# Floating potential with secondary electron emission

**Result.** A floating surface faces a plasma with electron temperature $T_e$ and singly charged ions of mass $M$. Each incident electron releases on average $g<1$ cold secondary electrons. If the space charge of the secondaries is neglected, the surface potential relative to the sheath edge is

$$V_f=-T_e\ln\!\left[(1-g)\sqrt{\frac{M}{2\pi m}}\right].$$

**Conventions.** $T_e$ is given in volts, so the thermal energy is $eT_e$, with $e>0$. The electron mass is $m$. The potential $V$ is zero at the sheath edge, and $V_f$ is its value just outside the surface. The coordinate $x$ points toward the surface. The positive quantity $y=-V/T_e$ measures the depth of the potential, and $y_w$ is its value at the surface.

**Premises.** The sheath is planar, steady, collisionless and free of magnetic field, and $V$ falls monotonically toward the surface. Ions start cold, with a single speed at the edge, and are absorbed. Plasma electrons are Maxwellian, with density proportional to $e^{-y}$. This density counts a full Maxwellian, so the gap left by electrons absorbed at the surface is omitted from the space charge. Secondaries start at rest, cross the sheath and do not return. The yield $g$ is an average over the incident electron flux. Electron emission caused by ions is left out.

The first three problems prove the result. The fourth and fifth restore the space charge of the secondaries and define the space-charge limit. The sixth treats a silicon surface in a hydrogen plasma.

## Problem 1: Electrons that reach the surface

Let $n_s$ be the plasma electron density at the edge. Show that for $y_w\ge 0$ the incident electron flux is

$$\Gamma_p=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{-y_w}.$$

**Solution.** At the edge, the distribution of the velocity component $v$ toward the surface is

$$f(v)=n_s\sqrt{\frac{m}{2\pi eT_e}}\;\exp\!\left(-\frac{mv^2}{2eT_e}\right).$$

An electron reaches the surface if $v>0$ and $\tfrac12mv^2\ge eT_ey_w$. With $v=u\sqrt{eT_e/m}$, the second condition becomes $u\ge\sqrt{2y_w}$. The flux is therefore

$$\Gamma_p=\int v f\,dv=n_s\sqrt{\frac{eT_e}{m}}\int_{\sqrt{2y_w}}^{\infty}\frac{u\,e^{-u^2/2}}{\sqrt{2\pi}}\,du .$$

The antiderivative of $u\,e^{-u^2/2}$ is $-e^{-u^2/2}$, so the integral equals $e^{-y_w}/\sqrt{2\pi}$. This is the stated flux.

## Problem 2: Ions that enter the sheath

Neglect the secondaries in the space charge. Show that the ion speed $u_0$ at the edge must satisfy $u_0\ge\sqrt{eT_e/M}$. Show also that equality gives positive space charge throughout the sheath, with ion flux

$$\Gamma_i=n_s\sqrt{\frac{eT_e}{M}} .$$

**Solution.** Write $w=Mu_0^2/(eT_e)$. Energy conservation gives the ion speed $u_0\sqrt{1+2y/w}$. Since the ion flux is constant through the sheath,

$$n_i=\frac{n_s}{\sqrt{1+2y/w}},\qquad n_e=n_se^{-y}.$$

Both densities equal $n_s$ at the edge. Poisson's equation becomes

$$\frac{d^2y}{dx^2}=\frac{e}{\varepsilon_0T_e}(n_i-n_e).$$

Multiply by $dy/dx$ and integrate from the edge, where the field vanishes on the scale of the sheath:

$$\frac12\left(\frac{dy}{dx}\right)^2=\frac{en_s}{\varepsilon_0T_e}\int_0^y\left[\frac{1}{\sqrt{1+2s/w}}-e^{-s}\right]ds .$$

For small $s$ the bracket is $(1-1/w)s$ to first order. If $w<1$, the right side is negative close to the edge, while the left side cannot be. Hence $w\ge1$, which is the Bohm criterion.

For $w=1$ the bracket is positive at every $s>0$, because $e^{2s}>1+2s$. The convention adopted here places the edge where equality holds. Then $u_0=\sqrt{eT_e/M}$, and $\Gamma_i=n_su_0$ is the stated flux.

## Problem 3: Zero net current

Prove the formula for $V_f$. Show that emission raises the potential by $-T_e\ln(1-g)$, whatever the ion mass.

**Solution.** A floating surface in the steady state collects no net charge. Each incident electron delivers one negative charge, and the secondaries carry away $g$ negative charges on average. The net electron flux to the surface is thus $(1-g)\Gamma_p$, and it must equal the ion flux:

$$(1-g)\,n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{V_f/T_e}=n_s\sqrt{\frac{eT_e}{M}} .$$

The density and the factor $\sqrt{eT_e}$ cancel:

$$e^{V_f/T_e}=\frac{1}{1-g}\sqrt{\frac{2\pi m}{M}} .$$

The logarithm gives the result. The flux of Problem 1 requires $V_f\le0$, so the formula applies when $(1-g)\sqrt{M/(2\pi m)}\ge1$.

Separating the factor $1-g$ gives

$$V_f(g)=V_f(0)-T_e\ln(1-g),\qquad \frac{dV_f}{dg}=\frac{T_e}{1-g}>0 .$$

Since $\ln(1-g)<0$ for $0<g<1$, emission makes the surface less negative. The incident electron flux rises to $\Gamma_p=\Gamma_i/(1-g)$, which compensates for the charge carried away.

## Problem 4: Space charge of the secondaries

Let $n_p$ now denote the plasma electron density at the edge, and let $r\,n_p$ be the density of secondaries there. Show that

$$r=\frac{g\,e^{-y_w}}{2\sqrt{\pi y_w}},\qquad w=\frac{1+r}{1-r/(2y_w)},$$

where $w=Mu_0^2/(eT_e)$ is taken at the marginal Bohm condition and $r<2y_w$. Show that the potential then obeys

$$y_w=\ln\!\left[(1-g)\sqrt{\frac{M}{2\pi m}}\right]-\ln\!\left[(1+r)\sqrt w\,\right].$$

**Solution.** A secondary starts at rest at depth $y_w$. At depth $y$ its speed is $\sqrt{2eT_e(y_w-y)/m}$. The flux of secondaries is $g\Gamma_p$, with $n_p$ in place of $n_s$ in Problem 1. Dividing this flux by the speed at $y=0$ gives

$$r=\frac{g\,e^{-y_w}/\sqrt{2\pi}}{\sqrt{2y_w}}=\frac{g\,e^{-y_w}}{2\sqrt{\pi y_w}} .$$

Elsewhere in the sheath the density of secondaries is $r\,n_p/\sqrt{1-y/y_w}$. Neutrality at the edge sets the ion density there to $(1+r)n_p$. The charge density divided by $en_p$ is

$$\rho(y)=\frac{1+r}{\sqrt{1+2y/w}}-e^{-y}-\frac{r}{\sqrt{1-y/y_w}} .$$

It vanishes at $y=0$, where its slope is

$$\rho'(0)=1-\frac{r}{2y_w}-\frac{1+r}{w} .$$

As in Problem 2, the slope must not be negative. Setting it to zero gives the marginal value of $w$.

The zero-current condition is now

$$(1+r)\,n_p\sqrt{w}\sqrt{\frac{eT_e}{M}}=(1-g)\,n_p\sqrt{\frac{eT_e}{2\pi m}}\;e^{-y_w},$$

and its logarithm is the stated equation. Setting $r=0$ gives $w=1$ and returns the result of Problem 3.

For $0<r<2y_w$ both $1+r$ and $w$ exceed 1. The space charge of the secondaries therefore makes $y_w$ smaller than the simple formula states, and the surface is less negative.

## Problem 5: The space-charge limit

Show that the field at the surface satisfies

$$\frac12\left(\frac{dy}{dx}\right)_w^2=\frac{en_p}{\varepsilon_0T_e}\,S,$$

$$S=(1+r)\,w\left[\sqrt{1+\frac{2y_w}{w}}-1\right]-\left(1-e^{-y_w}\right)-2ry_w ,$$

and that the force drawing secondaries away from the surface vanishes at $S=0$.

**Solution.** Integrating Poisson's equation as in Problem 2, but with the charge density of Problem 4, gives $S=\int_0^{y_w}\rho\,dy$. The three parts are

$$\int_0^{y_w}\frac{dy}{\sqrt{1+2y/w}}=w\left[\sqrt{1+\frac{2y_w}{w}}-1\right],$$

$$\int_0^{y_w}e^{-y}dy=1-e^{-y_w},\qquad \int_0^{y_w}\frac{dy}{\sqrt{1-y/y_w}}=2y_w .$$

Multiplying the first by $1+r$ and the last by $r$, and combining them with the signs in $\rho$, gives $S$.

The electric field is $E=T_e\,dy/dx$. When it is positive it points toward the surface and pushes electrons into the plasma. At $S=0$ this field is zero at the surface, which defines the space-charge limit. A negative $S$ would require a negative square, so the assumed monotonic sheath does not exist there.

## Problem 6: Silicon surface in a hydrogen plasma

A floating silicon surface emits $g$ = 0.2 secondaries per incident electron. The hydrogen plasma has an assumed electron temperature of $T_e$ = 3 V. Find $V_f$ and the ion impact energy for three model plasmas, each with a single ion species: H⁺, H₂⁺ or H₃⁺. Check that the surface lies below the space-charge limit, and find the error made by neglecting the space charge of the secondaries.

**Answer.** The simple formula gives the following values.

| Ion | $\sqrt{M/(2\pi m)}$ | $V_f$ without emission (V) | $V_f$ with emission (V) | Impact energy (eV) |
|---|---:|---:|---:|---:|
| H⁺ | 17.1 | −8.52 | −7.85 | 9.35 |
| H₂⁺ | 24.2 | −9.56 | −8.89 | 10.4 |
| H₃⁺ | 29.6 | −10.2 | −9.50 | 11.0 |

**Solution.** With a hydrogen atom mass of 1.008 amu, an ion of $j$ atoms has mass $M=jm_{\rm H}-m$, where the binding energy is left out. Inserting $M$, $g$ and $T_e$ into the result of Problem 3 gives the potentials. In each row emission raises the potential by $-T_e\ln(1-g)$ = 0.669 V.

An ion enters the sheath with kinetic energy $\tfrac12Mu_0^2=\tfrac12eT_e$ and gains $e|V_f|$. Its impact energy is therefore

$$K=e\left(\frac{T_e}{2}+|V_f|\right).$$

Silicon enters this model through $g$ alone. The voltages and energies belong to the assumed temperature, and at fixed $g$ both scale in proportion to $T_e$.

For the check, solve the equations of Problem 4 for $y_w$ in the interval $1<y_w<6$, and insert the root into $S$.

| Ion | $r$ | $S$ | $-T_ey_w$ (V) | Change from the simple formula (V) |
|---|---:|---:|---:|---:|
| H⁺ | 0.00256 | 0.560 | −7.835 | 0.0123 |
| H₂⁺ | 0.00170 | 0.676 | −8.879 | 0.00807 |
| H₃⁺ | 0.00134 | 0.744 | −9.489 | 0.00635 |

All three values of $S$ are positive, so the field at the surface still draws the secondaries away. In each case the change in potential is less than one hundredth of $|V_f|$.

The limiting yield for H⁺ follows from $S=0$ together with the zero-current condition of Problem 4. Write $a=\sqrt{1+2y_w/w}$. The marginal Bohm condition then gives

$$w=\frac{2y_w}{a^2-1},\qquad 1+r=\frac{2y_w+1}{a^2},$$

and $S=0$ becomes a quadratic equation for $a$:

$$a(a+1)=\frac{2y_w(2y_w+1)}{2y_w-1+e^{-y_w}} .$$

Its positive root gives $w$ and $r$ as functions of $y_w$, and the yield is $g=2\sqrt{\pi y_w}\;e^{y_w}r$. Inserting these into the zero-current condition

$$1-g=(1+r)\sqrt w\;e^{y_w}\sqrt{\frac{2\pi m}{M}}$$

leaves one equation for $y_w$. Its solution in the interval $\tfrac12<y_w<2$ is $g$ = 0.823 at $y_w$ = 0.947. The yield of the silicon surface, 0.2, lies below this value.

The two potentials nearly coincide at the yield of the silicon surface and separate as $g$ grows, with the simple formula giving the more negative value. They are plotted for H⁺ at $T_e$ = 3 V, with the space charge of the secondaries neglected in one curve and included in the other. The plotted range ends just below the space-charge limit.

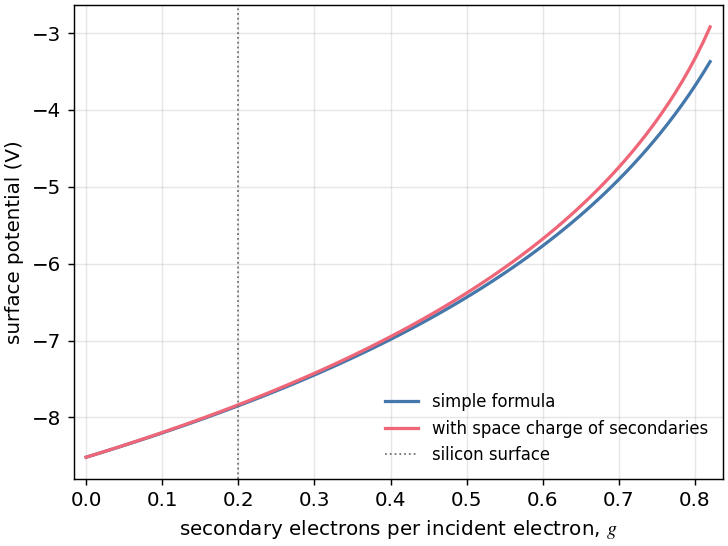

